# Onset of SiP at a silicon surface under constant phosphorus supply

## Question

A phosphorus glass delivers dissolved phosphorus to initially undoped silicon at a constant rate $F$ (atoms per area and time). The temperature is held constant. Phosphorus diffuses in silicon with a constant diffusivity $D$, and its solubility in equilibrium with SiP is $C_s$.

(a) Find the phosphorus flux inside the silicon.

(b) Find the concentration profile and show that it is the solution of the stated problem.

(c) Find the time $t^*$ at which SiP begins to form, and show that it begins at the surface.

(d) Find the dissolved dose $Q^*$ at that time.

(e) Show that SiP grows after $t^*$ if the supply continues, and find its amount.

(f) Evaluate the results for a model of phosphorus supply at 850 °C.

## Premises and conventions

1. Silicon occupies $x\ge 0$. The interface with the glass stays at $x=0$, and all quantities depend on depth $x$ and time $t$ alone.
2. $C(x,t)$ is the number of dissolved phosphorus atoms per volume. The silicon contains none at the start: $C(x,0)=0$.
3. The flux $J$ is counted positive in the direction of increasing $x$, into the silicon. It obeys Fick's first law with constant $D$,
$$J=-D\,\frac{\partial C}{\partial x}.$$
Phosphorus is neither created nor lost inside the silicon.
4. The supply $F>0$ starts at $t=0$ and stays constant. Before SiP forms, every supplied atom enters the silicon in dissolved form, so $J(0,t)=F$.
5. SiP begins to form without a nucleation delay when the dissolved concentration reaches $C_s$ and the supply exceeds what the silicon can take up. While SiP is present at the surface, it holds the surface concentration at $C_s$.
6. $C$ and $\partial C/\partial x$ vanish as $x\to\infty$. The integral $\int_0^\infty C^2\,dx$ is finite for $t>0$ and tends to zero as $t\to0$.

The complementary error function is defined by
$$\operatorname{erfc}(u)=\frac{2}{\sqrt\pi}\int_u^\infty e^{-v^2}\,dv .$$
It equals 1 at $u=0$, tends to 0 as $u\to\infty$, and has the derivative $-2e^{-u^2}/\sqrt\pi$.

## Solution to (a): the flux

**Step 1: conservation.** Consider a layer between $x$ and $x+\Delta x$. Per unit area, $J(x,t)$ atoms enter it per unit time and $J(x+\Delta x,t)$ leave it. Its content changes at the rate $\Delta x\,\partial C/\partial t$. Division by $\Delta x$ and the limit $\Delta x\to0$ give
$$\frac{\partial C}{\partial t}=-\frac{\partial J}{\partial x}.$$

**Step 2: an equation for the flux.** The time derivative of Fick's first law, with $D$ constant and the order of the derivatives exchanged, is
$$\frac{\partial J}{\partial t}=-D\,\frac{\partial}{\partial x}\frac{\partial C}{\partial t}=D\,\frac{\partial^2J}{\partial x^2}.$$
The flux thus obeys a diffusion equation of its own. Its surface value is the constant $F$, which makes it easier to find than the concentration, whose surface value is still unknown.

**Step 3: reduction to one variable.** Try a flux that depends on depth and time through one dimensionless variable:
$$J=F\,f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}} .$$
The derivatives of $\eta$ are
$$\frac{\partial\eta}{\partial t}=-\frac{\eta}{2t},\qquad \frac{\partial\eta}{\partial x}=\frac{1}{2\sqrt{Dt}} .$$
Hence
$$\frac{\partial J}{\partial t}=-\frac{F\eta}{2t}f'(\eta),\qquad D\frac{\partial^2J}{\partial x^2}=\frac{F}{4t}f''(\eta).$$
Equating the two and multiplying by $4t/F$ gives
$$f''+2\eta f'=0 .$$

**Step 4: integration.** This is a first-order equation for $f'$, with the solution $f'=A e^{-\eta^2}$. The supply requires $f(0)=1$. For $x>0$, the limit $t\to0$ corresponds to $\eta\to\infty$, where the flux must vanish, so $f(\infty)=0$. The change of $f$ over the whole range is therefore
$$-1=A\int_0^\infty e^{-\eta^2}d\eta=\frac{A\sqrt\pi}{2},\qquad A=-\frac{2}{\sqrt\pi}.$$
Integration from $\eta$ to infinity yields $f=\operatorname{erfc}(\eta)$, and

$$\boxed{J(x,t)=F\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right)}$$

The trial form has met the equation and both conditions. Part (b) shows that no other solution exists under the premises.

## Solution to (b): the concentration

**Step 1: from flux to concentration.** Fick's first law gives $\partial C/\partial x=-J/D$. Integration from $x$ to infinity, where $C$ vanishes, gives
$$C(x,t)=\frac1D\int_x^\infty J(x',t)\,dx' .$$
With $x'=2\sqrt{Dt}\,u$ this becomes
$$C(x,t)=2F\sqrt{\frac tD}\int_\eta^\infty\operatorname{erfc}(u)\,du .$$

**Step 2: the integral.** Integration by parts gives
$$\int_\eta^\infty\operatorname{erfc}(u)\,du=\Big[u\operatorname{erfc}(u)\Big]_\eta^\infty+\frac{2}{\sqrt\pi}\int_\eta^\infty u\,e^{-u^2}du .$$
The upper boundary term vanishes. To see this, note that $v/u\ge1$ in the integral that defines $\operatorname{erfc}(u)$ for $u>0$, so that
$$u\operatorname{erfc}(u)\le\frac{2}{\sqrt\pi}\int_u^\infty v\,e^{-v^2}dv=\frac{e^{-u^2}}{\sqrt\pi}\to0 .$$
The remaining integral is elementary. The result is
$$\int_\eta^\infty\operatorname{erfc}(u)\,du=\frac{e^{-\eta^2}}{\sqrt\pi}-\eta\operatorname{erfc}(\eta),$$
and therefore

$$\boxed{C(x,t)=2F\sqrt{\frac tD}\left[\frac{e^{-\eta^2}}{\sqrt\pi}-\eta\operatorname{erfc}(\eta)\right],\qquad \eta=\frac{x}{2\sqrt{Dt}}}$$

**Step 3: check of the conditions.** By construction, $-D\,\partial C/\partial x=J$, which equals $F$ at the surface. The time derivative of the integral in Step 1 is
$$\frac{\partial C}{\partial t}=\frac1D\int_x^\infty\frac{\partial J}{\partial t}\,dx'=\int_x^\infty\frac{\partial^2J}{\partial x'^2}\,dx'=-\frac{\partial J}{\partial x},$$
because $\partial J/\partial x$ vanishes at infinity. This is the conservation law. The integral of $\operatorname{erfc}$ from $\eta$ to infinity is largest at $\eta=0$, so
$$0\le C(x,t)\le C(0,t)=2F\sqrt{\frac{t}{\pi D}}\to0\quad\text{as }t\to0 .$$
The silicon is therefore undoped at the start, as required.

**Step 4: uniqueness.** Let $w$ be the difference of two solutions. It obeys $\partial w/\partial t=D\,\partial^2w/\partial x^2$, starts from zero, and has zero flux at the surface because both solutions have the flux $F$ there. Multiplication by $w$ and integration by parts give
$$\frac{d}{dt}\int_0^\infty\frac{w^2}{2}\,dx=D\left[w\frac{\partial w}{\partial x}\right]_0^\infty-D\int_0^\infty\left(\frac{\partial w}{\partial x}\right)^2dx .$$
The bracket is zero at both ends, so the right side cannot be positive. The integral of $w^2$ starts at zero, cannot grow and cannot be negative. It stays zero, and the two solutions coincide.

The same argument holds when the surface concentration is prescribed instead of the flux. Then $w$ itself vanishes at $x=0$, and the bracket is again zero. Part (e) uses this second form.

## Solution to (c): onset time

**Step 1: where the solubility is reached first.** For $t>0$ the slope is
$$\frac{\partial C}{\partial x}=-\frac FD\operatorname{erfc}(\eta)<0 .$$
At every instant the concentration is largest at $x=0$. The surface therefore reaches $C_s$ before any point in the interior does.

**Step 2: the surface concentration.** Setting $\eta=0$ in the profile gives
$$C(0,t)=2F\sqrt{\frac{t}{\pi D}} .$$
It rises steadily with time and without bound, so it passes $C_s$ once.

**Step 3: solving for the time.** The onset condition is
$$2F\sqrt{\frac{t^*}{\pi D}}=C_s .$$
Both sides are positive. Squaring gives $4F^2t^*/(\pi D)=C_s^2$, and hence

$$\boxed{t^*=\frac{\pi D C_s^2}{4F^2}}$$

**Step 4: units.** With $D$ in $\mathrm{cm^2\,s^{-1}}$, $C_s$ in $\mathrm{cm^{-3}}$ and $F$ in $\mathrm{cm^{-2}\,s^{-1}}$, the numerator has the unit $\mathrm{cm^{-4}\,s^{-1}}$ and the denominator $\mathrm{cm^{-4}\,s^{-2}}$. The quotient is a time in seconds.

**Consequence for a process of given length.** If the supply lasts for a time $t_p$, the surface stays below the solubility throughout when $t_p<t^*$. Solved for the supply, this condition reads
$$F<\frac{C_s}{2}\sqrt{\frac{\pi D}{t_p}} .$$
A process four times as long must therefore have half the limiting supply.

## Solution to (d): dissolved dose

**Step 1: the balance.** The dissolved dose is $Q(t)=\int_0^\infty C\,dx$. Integrating the conservation law over all depths gives
$$\frac{dQ}{dt}=J(0,t)-J(\infty,t)=F .$$
Since $Q(0)=0$, the dose up to the onset is $Q=Ft$.

**Step 2: insertion of the onset time.**

$$\boxed{Q^*=Ft^*=\frac{\pi D C_s^2}{4F}}$$

**Step 3: check from the profile.** Direct integration of the profile, with $dx=2\sqrt{Dt}\,d\eta$, gives
$$Q=4Ft\int_0^\infty\left[\frac{e^{-\eta^2}}{\sqrt\pi}-\eta\operatorname{erfc}(\eta)\right]d\eta .$$
The first term contributes $1/2$. For the second, integration by parts gives
$$\int_0^\infty\eta\operatorname{erfc}(\eta)\,d\eta=\frac{1}{\sqrt\pi}\int_0^\infty\eta^2e^{-\eta^2}d\eta=\frac14 .$$
The full integral is $1/2-1/4=1/4$, and $Q=Ft$ follows again.

**Step 4: dependence on the supply.** At fixed $D$ and $C_s$, halving $F$ makes $t^*$ four times as long and $Q^*$ twice as large. A slower supply leaves more time for diffusion away from the surface, and the silicon dissolves a larger dose before SiP appears.

**Step 5: equivalent depth.** A uniform layer of concentration $C_s$ that holds the dose $Q^*$ has the thickness
$$d^*=\frac{Q^*}{C_s}=\frac{\pi D C_s}{4F}=\frac12\sqrt{\pi D t^*} .$$
The last form follows from inserting $F=(C_s/2)\sqrt{\pi D/t^*}$.

## Solution to (e): growth of SiP after the onset

For this part the source continues to deliver $F$ after $t^*$. The precipitate neither impedes the supply nor moves the interface. Atoms that the silicon does not take up form SiP at the surface, one formula unit per phosphorus atom.

**Step 1: surface concentration as a given function.** Write $g(t)=C(0,t)$. Part (c) and premise 5 give
$$g(t)=C_s\sqrt{\frac{t}{t^*}}\quad(t\le t^*),\qquad g(t)=C_s\quad(t>t^*).$$

**Step 2: superposition.** Part (a) showed that $\operatorname{erfc}(x/(2\sqrt{D\tau}))$ solves the diffusion equation with the surface value 1 for $\tau>0$ and with zero initial value inside. A rise $g'(s)\,ds$ of the surface concentration at time $s$, held from then on, thus contributes this function times $g'(s)\,ds$, with $\tau=t-s$. The equation is linear, so the contributions add. For $t>t^*$,
$$C(x,t)=\int_0^{t^*}g'(s)\operatorname{erfc}\!\left(\frac{x}{2\sqrt{D(t-s)}}\right)ds .$$
The integral ends at $t^*$ because $g'$ is zero afterwards. By the second form of the uniqueness argument, this is the continuation of the earlier profile.

For $x>0$ the complementary error function is below 1, so $C(x,t)<\int_0^{t^*}g'(s)\,ds=C_s$. The interior stays below the solubility, and SiP forms at the surface alone.

**Step 3: uptake by the silicon.** The flux at $x=0$ of the unit-step solution is
$$-D\frac{\partial}{\partial x}\operatorname{erfc}\!\left(\frac{x}{2\sqrt{D\tau}}\right)\bigg|_{x=0}=\sqrt{\frac{D}{\pi\tau}} .$$
With $g'(s)=C_s/(2\sqrt{t^*s})$, the total uptake is
$$J(0,t)=\frac{C_s}{2}\sqrt{\frac{D}{\pi t^*}}\int_0^{t^*}\frac{ds}{\sqrt{s(t-s)}} .$$
The substitution $s=t\sin^2\varphi$ turns the integrand into $2\,d\varphi$, so the integral equals $2\arcsin\sqrt{t^*/t}$. The onset condition gives $C_s/\sqrt{t^*}=2F/\sqrt{\pi D}$. Together,
$$J(0,t)=\frac{2F}{\pi}\arcsin\sqrt{\frac{t^*}{t}}\qquad(t\ge t^*).$$
At $t=t^*$ this equals $F$, which joins continuously to the earlier stage. For $t>t^*$ it is smaller than $F$.

**Step 4: growth rate.** Let $S(t)$ be the number of SiP formula units per area. Its growth rate is the supply minus the uptake. With $\arcsin z+\arccos z=\pi/2$,
$$\frac{dS}{dt}=F-J(0,t)=\frac{2F}{\pi}\arccos\sqrt{\frac{t^*}{t}}>0\qquad(t>t^*).$$
The precipitate grows from the moment $t^*$ onward, which confirms that $t^*$ is its onset time under premise 5.

**Step 5: amount.** Put $s=t^*/\cos^2\theta$, so that $\arccos\sqrt{t^*/s}=\theta$, and let $\Theta=\arccos\sqrt{t^*/t}$. Integration by parts gives
$$S(t)=\frac{2F}{\pi}\int_0^\Theta\theta\,d\!\left(\frac{t^*}{\cos^2\theta}\right)=\frac{2Ft^*}{\pi}\left[\frac{\Theta}{\cos^2\Theta}-\tan\Theta\right].$$
Since $t^*/\cos^2\Theta=t$ and $t^*\tan\Theta=\sqrt{t^*(t-t^*)}$,

$$\boxed{S(t)=\frac{2F}{\pi}\left[t\arccos\sqrt{\frac{t^*}{t}}-\sqrt{t^*(t-t^*)}\right]\qquad(t\ge t^*)}$$

At $t=2t^*$ the arccosine is $\pi/4$. The silicon then takes up half of the supply, and the accumulated amount is
$$S(2t^*)=Q^*\left(1-\frac2\pi\right).$$

The dissolved dose and the phosphorus in SiP are compared with the total supply $Ft$ as functions of time, at constant $F$, $D$ and $C_s$. Up to $t^*$ the dissolved dose coincides with the supply. Afterwards it still rises but falls behind, and the growing difference is the phosphorus in SiP.

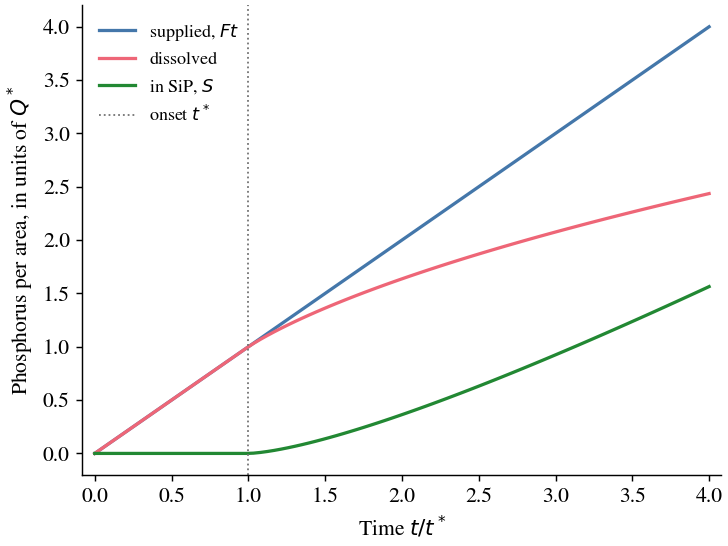

## Solution to (f): numerical illustration

The model represents phosphorus supplied to silicon at 850 °C, with SiP as the precipitate. Its three parameters are assumed, and the results belong to this model:

| Assumed parameter | Value |
|---|---|
| Diffusivity $D$ | 10⁻¹⁴ $\mathrm{cm^2\,s^{-1}}$ |
| Solubility $C_s$ | 3 × 10²⁰ $\mathrm{cm^{-3}}$ |
| Supply $F$ | 10¹² $\mathrm{cm^{-2}\,s^{-1}}$ |

**Onset time.** The formula of part (c) gives
$$t^*=\frac{\pi D C_s^2}{4F^2},$$
which is 707 s.

**Dissolved dose.** Multiplication by the supply gives $Q^*=Ft^*$, which is 7.07 × 10¹⁴ $\mathrm{cm^{-2}}$.

**Equivalent depth.** The quotient $d^*=Q^*/C_s$ is 23.6 nm.

**SiP after twice the onset time.** If the supply continues until $2t^*$, which is 1410 s, the surface holds $S(2t^*)=Q^*(1-2/\pi)$, or 2.57 × 10¹⁴ SiP formula units per $\mathrm{cm^2}$. The dissolved dose is then $2Q^*-S(2t^*)$, or 1.16 × 10¹⁵ $\mathrm{cm^{-2}}$.